# Rayleigh hysteresis from three relays

A ferroelectric film with a linear response and a constant Preisach density obeys the Rayleigh law. For a field cycled with amplitude $E_0$,

$$P=(\chi+aE_0)E\mp\frac a2\left(E_0^2-E^2\right),\qquad W=\frac43aE_0^3. \tag{1}$$

The upper sign belongs to the rising branch and the lower sign to the falling one. The field $E$ and polarisation $P$ in (1) are measured from the midpoint of the loop's tips. The reversible susceptibility $\chi$ includes the factor $\varepsilon_0$, $a>0$ is the Rayleigh coefficient, and $W=\oint E\,dP$ is the loss per cycle and volume.

## Premises

The field is uniform, and the film contains independent relays with states $s_i=\pm1$ and weights $w_i>0$:

$$P=\chi E+\sum_i w_is_i .$$

A relay switches up when the field reaches $u_i$ and down when it reaches $d_i<u_i$. Switching is instantaneous, and the thresholds are fixed, so the loop does not depend on frequency.

We consider cycles after the first. A relay with a threshold outside the swept range then stays in one state and adds a constant to $P$. Every other relay jumps by $+2w_i$ at $u_i$ and by $-2w_i$ at $d_i$. The linear term encloses no area, so

$$W=\sum_{\text{switching}}2w_i(u_i-d_i). \tag{2}$$

## The three-relay model

Choose a field scale $\Delta$, put $w=a\Delta^2/4$, and take these relays:

| Relay | $u$ | $d$ | Weight |
|---|---|---|---|
| A | $-\Delta/3$ | $-2\Delta/3$ | $w$ |
| B | $2\Delta/3$ | $\Delta/3$ | $w$ |
| C | $\Delta/2$ | $-\Delta/2$ | $2w$ |

**Full loop.** Cycling between $-\Delta$ and $\Delta$ gives four states at the grid fields $-\Delta$, $0$ and $\Delta$:

| Field | A, B, C | $P$ |
|---|---|---|
| $-\Delta$ | $-,-,-$ | $-\chi\Delta-a\Delta^2$ |
| $0$, rising | $+,-,-$ | $-a\Delta^2/2$ |
| $\Delta$ | $+,+,+$ | $\chi\Delta+a\Delta^2$ |
| $0$, falling | $+,-,+$ | $a\Delta^2/2$ |

All four values equal (1) with $E_0=\Delta$. The loss follows from (2):

$$W=2w\frac{\Delta}{3}+2w\frac{\Delta}{3}+4w\Delta=\frac43a\Delta^3 .$$

**Half loops.** Cycling between $0$ and $\Delta$ has amplitude $E_0=\Delta/2$. Relays A and C stay up while B switches. The tip-to-tip slope is $\chi+2w/\Delta=\chi+aE_0$, and the loss is $2w\Delta/3=\tfrac43aE_0^3$, again as in (1). Relay A gives the same results between $-\Delta$ and $0$.

**Minimality.** Each half loop dissipates energy, so each needs a relay with both thresholds in its own half of the range. The opening of the full loop at $E=0$ needs a relay with $d<0<u$. These three conditions exclude one another, so fewer than three relays cannot give these loops.

## The general statement

Replace the relays by a continuum with weight $(a/2)\,du\,dd$, constant over the triangle $-E_0\le d<u\le E_0$. The triangle has area $2E_0^2$ and total weight $aE_0^2$.

At $E=-E_0$ all its relays are down. Raising the field to $E$ switches those with $u\le E$, which cover an area $(E+E_0)^2/2$. Lowering it from $E_0$ switches those with $d\ge E$, which cover $(E_0-E)^2/2$. Hence

$$P_\uparrow=\chi E-aE_0^2+\frac a2(E+E_0)^2,\qquad P_\downarrow=\chi E+aE_0^2-\frac a2(E_0-E)^2 .$$

Expanding gives the branches of (1), and the enclosed area is

$$W=\int_{-E_0}^{E_0}a\left(E_0^2-E^2\right)dE=\frac43aE_0^3 .$$

A bias shifts the triangle along the line $u=d$. The law therefore holds for any bias and amplitude whose triangle lies within the region of constant density.

For $E_0=\Delta$, the lines $u=0$ and $d=0$ cut the triangle into two small triangles of weight $w$ and a square of weight $2w$. Relays A, B and C sit at the centroids of these cells. When the field reverses at grid fields, each cell is wholly up or wholly down at every grid field, so one relay carries its polarisation there. Equation (2) is linear in the thresholds, so the centroid also carries the cell's loss.

Replacing each cell by a relay at its centroid turns the parabolic branches of (1) into staircases. The plot shows the switching part $P-\chi E$ of both for the full loop, $E_0=\Delta$, on the rising ($\uparrow$) and falling ($\downarrow$) branches. The staircases depart from the parabolas between the grid fields, but they meet them at $-\Delta$, $0$ and $\Delta$ and enclose the same area, $W=\tfrac43a\Delta^3$.

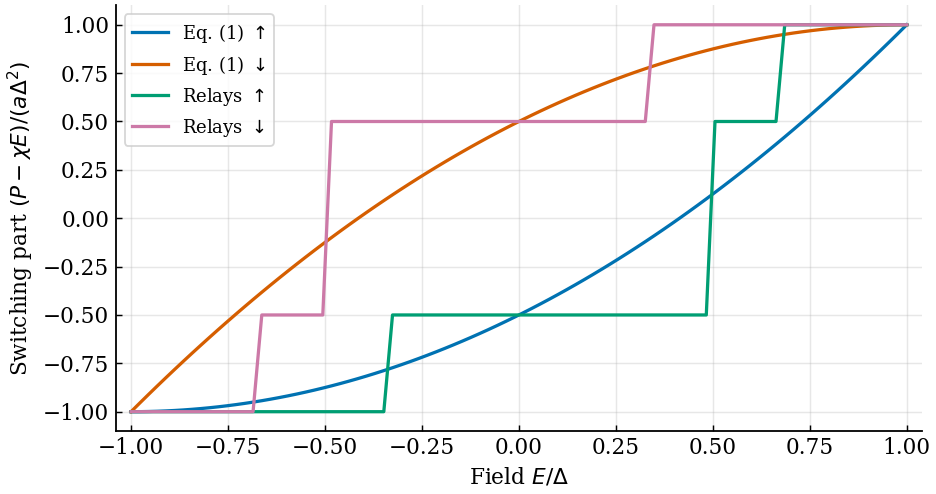

## Sinusoidal drive

Let $E=E_0\cos\theta$ with $\theta=2\pi ft$, and write the fundamental of $P$ as $E_0(\chi'\cos\theta+\chi''\sin\theta)$. In (1) the second term becomes $\tfrac12aE_0^2\sin\theta\,|\sin\theta|$, and Fourier projection gives

$$\chi'=\chi+aE_0,\qquad \chi''=\frac{4aE_0}{3\pi}.$$

Since $W=\pi\chi''E_0^2$, the three relays give the same $\chi''$ at $E_0=\Delta$. The in-phase part depends on where the steps fall between grid fields. Each switching relay adds

$$\frac{2w_i}{\pi E_0}\left(\sqrt{1-u_i^2/E_0^2}+\sqrt{1-d_i^2/E_0^2}\right)$$

to $\chi'$, so at $E_0=\Delta$

$$\chi'_{\text{relays}}=\chi+\frac{a\Delta}{\pi}\left(\sqrt3+\frac{\sqrt5+\sqrt8}{3}\right).$$

The switching part is 1.09 times the continuum value $a\Delta$.

## Numbers for a model film

Take a model ferroelectric capacitor with assumed parameters $\chi/\varepsilon_0$ = 300 and $a/\varepsilon_0$ = 10 cm/kV. Its thickness is $L$ = 200 nm, and $\Delta$ = 10 kV/cm corresponds to a voltage amplitude of 0.200 V. The rows with $E_0=\Delta/2$ refer to the half loops, between $0$ and $\Delta$ or between $-\Delta$ and $0$. The rows with $E_0=\Delta$ refer to the full loop, between $-\Delta$ and $\Delta$.

| Quantity | $E_0$ | Three relays | Uniform density |
|---|---|---|---|
| Tip-to-tip slope divided by $\varepsilon_0$ | $\Delta/2$ | 350 | 350 |
| Tip-to-tip slope divided by $\varepsilon_0$ | $\Delta$ | 400 | 400 |
| Remanent $P$ (nC/cm²) | $\Delta$ | 44.3 | 44.3 |
| $W$ (mJ/cm³) | $\Delta/2$ | 0.148 | 0.148 |
| $W$ (mJ/cm³) | $\Delta$ | 1.18 | 1.18 |
| $\chi''/\varepsilon_0$ | $\Delta$ | 42.4 | 42.4 |
| $\chi'/\varepsilon_0$ | $\Delta$ | 409 | 400 |

In both descriptions, going from a half loop to the full loop doubles the switching part of the slope and multiplies the loss by 8. At $E_0=\Delta$ and $f$ = 1000 Hz, the model film dissipates $fWL$ = 0.236 W per square metre of electrode.